\section*{The sigma margin required by many features}

\subsection*{One Gaussian coordinate per cut}

A pattern contains $N$ fin cuts. Give each cut one coordinate, its edge placement error $x$, counted positive towards a neighbouring fin that must stay intact. Assume that $x$ is Gaussian, tail included, with zero mean and the same standard deviation $\sigma$ for every cut. A cut fails when $x$ exceeds the margin $k\sigma$; negative errors cause no failure. Its failure probability is
\begin{equation}
Q(k)=\frac{1}{\sqrt{2\pi}}\int_k^\infty e^{-t^2/2}\,dt=\frac12\operatorname{erfc}\frac{k}{\sqrt2}.
\end{equation}

\textbf{Predict.} Must the cuts be independent for the expected number of failures to equal $NQ(k)$?

No. Each cut contributes 1 to the count if it fails and 0 otherwise, and expectations add whatever the correlations. Setting the expected count to $r$, with $0<r<N/2$, solves the model in closed form:
\begin{equation}\label{eq:closed}
NQ(k)=r,\qquad k=\sqrt2\,\operatorname{erfc}^{-1}\!\left(\frac{2r}{N}\right).
\end{equation}
Thus $k$ depends on $N$ and $r$ through $L=\ln(N/r)$. Because $Q$ decreases, a larger margin keeps the expected count below $r$.

\subsection*{The general law}

\textbf{Predict.} The Gaussian exponent alone suggests $k_0=\sqrt{2L}$. Is this too large or too small?

Substitute $t=k+u/k$ in the tail integral:
\begin{equation}
Q(k)=\frac{e^{-k^2/2}}{k\sqrt{2\pi}}\,M,\qquad
M=\int_0^\infty e^{-u}\,e^{-u^2/(2k^2)}\,du.
\end{equation}
Since $1-y<e^{-y}<1$ for $y>0$, integration gives $1-1/k^2<M<1$. The logarithm of $NQ(k)=r$ now reads
\begin{equation}\label{eq:log}
k^2=2L-\ln(2\pi k^2)+2\ln M.
\end{equation}
For $k\ge1$ both corrections are negative, so $k_0$ is too large.

\textbf{Predict.} What should replace $k^2$ inside the logarithm when $r\ll N$?

As $L\to\infty$, $k$ grows without bound and $M\to1$, so Eq.~\eqref{eq:log} gives $k^2/(2L)\to1$. Inserting $2L$ yields the asymptotic margin
\begin{equation}\label{eq:law}
k_1=\sqrt{2L-\ln(4\pi L)}.
\end{equation}
The remainder is
\begin{equation}
k^2-k_1^2=-\ln\frac{k^2}{2L}+2\ln M=O\!\left(\frac{\ln L}{L}\right),
\end{equation}
because $k^2-2L=O(\ln L)$ and $\ln M=O(1/L)$.

\subsection*{Model and law compared}

Take 100 million cuts and $r=0.1$, so that $L=20.72$. With an assumed $\sigma=1.5$~nm, the model gives:

\begin{center}
\begin{tabular}{lccc}
 & Sigmas & Margin (nm) & Expected failures\\
\hline
Closed form, Eq.~\eqref{eq:closed} & 5.998 & 9.00 & 0.100\\
Asymptotic, Eq.~\eqref{eq:law} & 5.990 & 8.99 & 0.105\\
Exponent alone, $k_0$ & 6.438 & 9.66 & 0.00606
\end{tabular}
\end{center}

\textbf{Predict.} Here $k_1$ falls short of $k$ by 0.12\%. Does the expected count exceed $r$ by the same percentage?

The excess is larger, 4.7\%. Differentiating the tail integral shows why:
\begin{equation}
\frac{d\ln Q}{d\ln k}=-\frac{k^2}{M}.
\end{equation}
Small relative errors in the margin are amplified by $k^2/M=36.9$. To meet the target $r$ in this example, use Eq.~\eqref{eq:closed}.

\textbf{Predict.} How much more margin do ten times as many cuts need at the same $r$?

The value of $L$ rises by $\ln10$. Equation~\eqref{eq:law} then gives 6.355 sigmas and Eq.~\eqref{eq:closed} gives 6.361. The tenfold count costs 6.1\% more margin, or 0.55~nm in this model.

How does the required margin grow over many decades of $N$? The plot shows $k$, $k_1$ and $k_0$ against the number of cuts at fixed $r=0.1$: the margin rises slowly, and each further decade adds less than the one before. The asymptotic $k_1$ runs just below the closed form and almost coincides with it, while $k_0$ is too large throughout, by 0.44 sigmas in the tabulated example.

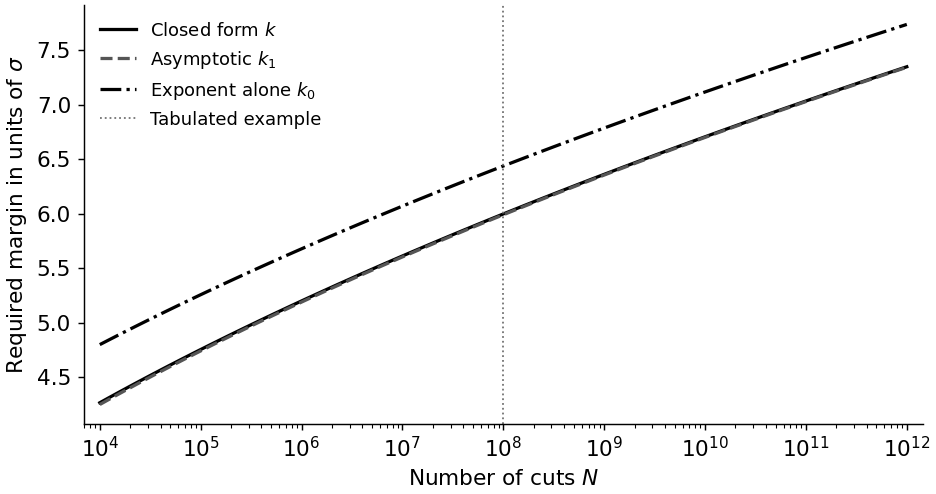

